\section*{Appendix: First-photon range walk for a Gaussian return}

\subsection*{Problem}

A depth sensor sends laser pulses at normal incidence onto a flat white wall at the distance $L = 3\,\mathrm{m}$. The power of each pulse is Gaussian in time, with a full width at half maximum $\tau = 1\,\mathrm{ns}$. All light paths to the wall and back have the length $2L$, so the return has the shape of the emitted pulse. Light travels at the vacuum speed $c$.

The receiver is a model pixel with a silicon single-photon avalanche diode. It is ready before each return begins, records the first detected photon, and stays blind until the return is over. Let $\mu = 0.3$ be the mean number of photons per pulse that a pixel without blind time would detect. These detections follow Poisson statistics. Background light, dark counts and timing jitter are set to zero.

Times are measured from the emission of the pulse centre. The sensor averages the recorded times over the pulses that gave a record and multiplies the mean by $c/2$.

\begin{enumerate}
\item[(a)] By how much does the expected recorded time differ from $2L/c$, to first order in $\mu$?
\item[(b)] What range does the sensor report on average?
\item[(c)] Bound the error of the first-order result at the given $\mu$.
\end{enumerate}

\subsection*{Solution}

\paragraph{Distribution of the first photon.}
Let $t$ be the time relative to the arrival of the pulse centre, $s$ the standard deviation of the pulse, and $z = t/s$. With
\begin{equation}
\varphi(z) = \frac{e^{-z^2/2}}{\sqrt{2\pi}}, \qquad
\Phi(z) = \int_{-\infty}^{z} \varphi(y)\,dy ,
\end{equation}
the detection rate per unit $z$ is $\mu\varphi(z)$. The probability of no detection before $z$ is $e^{-\mu\Phi(z)}$, so the first photon has the density $\mu\varphi\,e^{-\mu\Phi}$. Its integral is the probability of a record,
\begin{equation}
P = 1 - e^{-\mu} = 0.259 .
\end{equation}
Given a record, the mean time is therefore
\begin{equation}
\langle t\rangle = \frac{s\,\mu}{1-e^{-\mu}} \int_{-\infty}^{\infty} z\,\varphi(z)\,e^{-\mu\Phi(z)}\,dz .
\label{eq:mean}
\end{equation}

\paragraph{Reduction of the integral.}
Write $\Phi = \tfrac12 + H$, where $H(z)$ is odd and $H' = \varphi$. The prefactor becomes
\begin{equation}
\frac{\mu\,e^{-\mu/2}}{1-e^{-\mu}} = \frac{\mu}{2\sinh(\mu/2)} .
\end{equation}
In $e^{-\mu H} = \cosh(\mu H) - \sinh(\mu H)$ the first term is even in $z$, and its product with $z\varphi$ integrates to zero. Since $z\varphi = -\varphi'$, integration by parts of the second term gives
\begin{equation}
\langle t\rangle = -\frac{s\,\mu^2}{2\sinh(\mu/2)} \int_{-\infty}^{\infty} \varphi^2(z)\cosh[\mu H(z)]\,dz .
\label{eq:full}
\end{equation}
The right-hand side is negative for every $\mu>0$: the recorded mean is early. It is also odd in $\mu$, so its expansion has no quadratic term. With $\int\varphi^2\,dz = 1/(2\sqrt{\pi})$ and $2\sinh(\mu/2) = \mu + O(\mu^3)$,
\begin{equation}
\langle t\rangle = -\frac{\mu s}{2\sqrt{\pi}} + O(\mu^3) .
\label{eq:time}
\end{equation}
The round trip halves the distance that belongs to a time shift, so the range error is
\begin{equation}
\Delta L = \frac{c}{2}\langle t\rangle = -\frac{c\,\mu s}{4\sqrt{\pi}} + O(\mu^3) .
\label{eq:range}
\end{equation}

\paragraph{(a) Time shift.}
A Gaussian falls to half its maximum at $|t| = s\sqrt{2\ln 2}$, hence
\begin{equation}
s = \frac{\tau}{2\sqrt{2\ln 2}} = \frac{1\,\mathrm{ns}}{2\sqrt{2\ln 2}} = 0.4247\,\mathrm{ns} .
\end{equation}
Equation~(\ref{eq:time}) then gives
\begin{equation}
\langle t\rangle \approx -\frac{0.3\times 0.4247\,\mathrm{ns}}{2\sqrt{\pi}} = -35.94\,\mathrm{ps} .
\end{equation}

\paragraph{(b) Reported range.}
From equation~(\ref{eq:range}),
\begin{equation}
\Delta L \approx -\frac{c}{2}\times 35.94\,\mathrm{ps} = -5.39\,\mathrm{mm} .
\end{equation}
The mean reported range is
\begin{equation}
L + \Delta L \approx 3\,\mathrm{m} - 5.39\,\mathrm{mm} = 2.9946\,\mathrm{m} .
\end{equation}
The wall appears too close. Averaging over more pulses leaves this shift in place, because it belongs to the expected value.

\paragraph{(c) Error of the first-order result.}
Because $|H| < \tfrac12$, the factor $\cosh(\mu H)$ in equation~(\ref{eq:full}) lies between $1$ and $\cosh(\mu/2)$. The ratio $r$ of the full shift to its first-order value thus obeys
\begin{equation}
\frac{\mu/2}{\sinh(\mu/2)} < r < \frac{\mu}{2}\coth\frac{\mu}{2} .
\end{equation}
At $\mu = 0.3$ the full shift is at most $0.37\,\%$ smaller and at most $0.75\,\%$ larger in magnitude than the first-order value. Numerical integration of equation~(\ref{eq:mean}) gives $\langle t\rangle = -35.89\,\mathrm{ps}$, which lies within these bounds.

$\mu$ is varied in the plot of the mean time shift $\langle t\rangle$, with the pulse width held at $\tau = 1\,\mathrm{ns}$. At the given $\mu = 0.3$, marked by the vertical line, the full result and the first-order line nearly coincide. At large $\mu$ the full curve bends away from the line, and the first-order result overstates how early the recorded mean is.

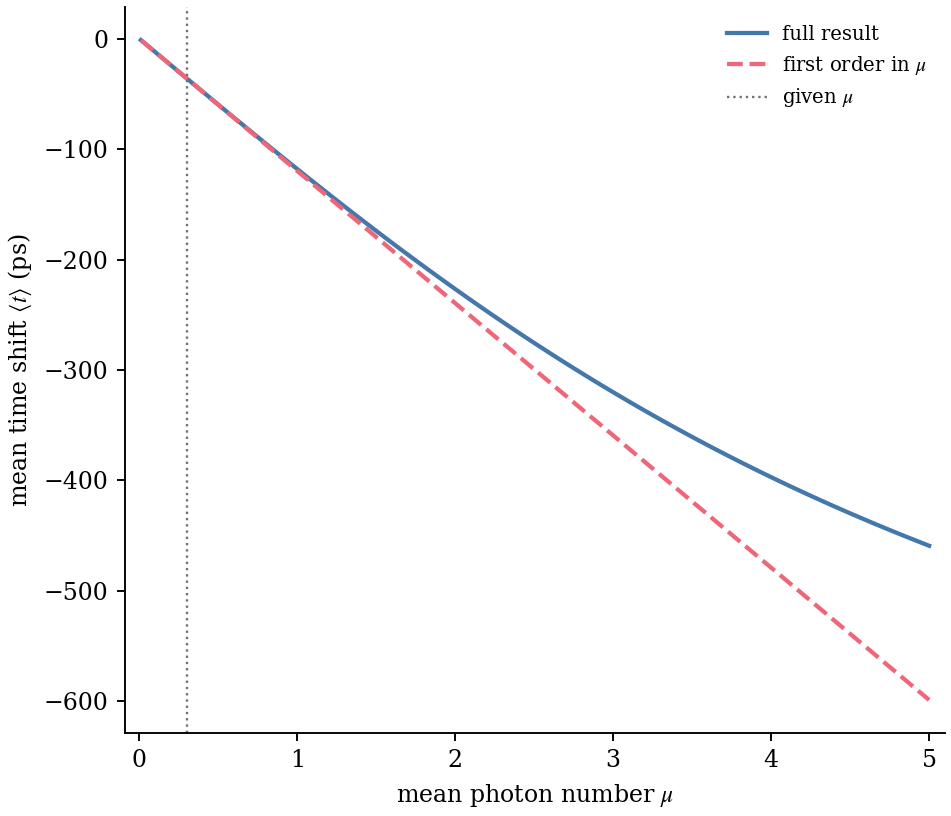

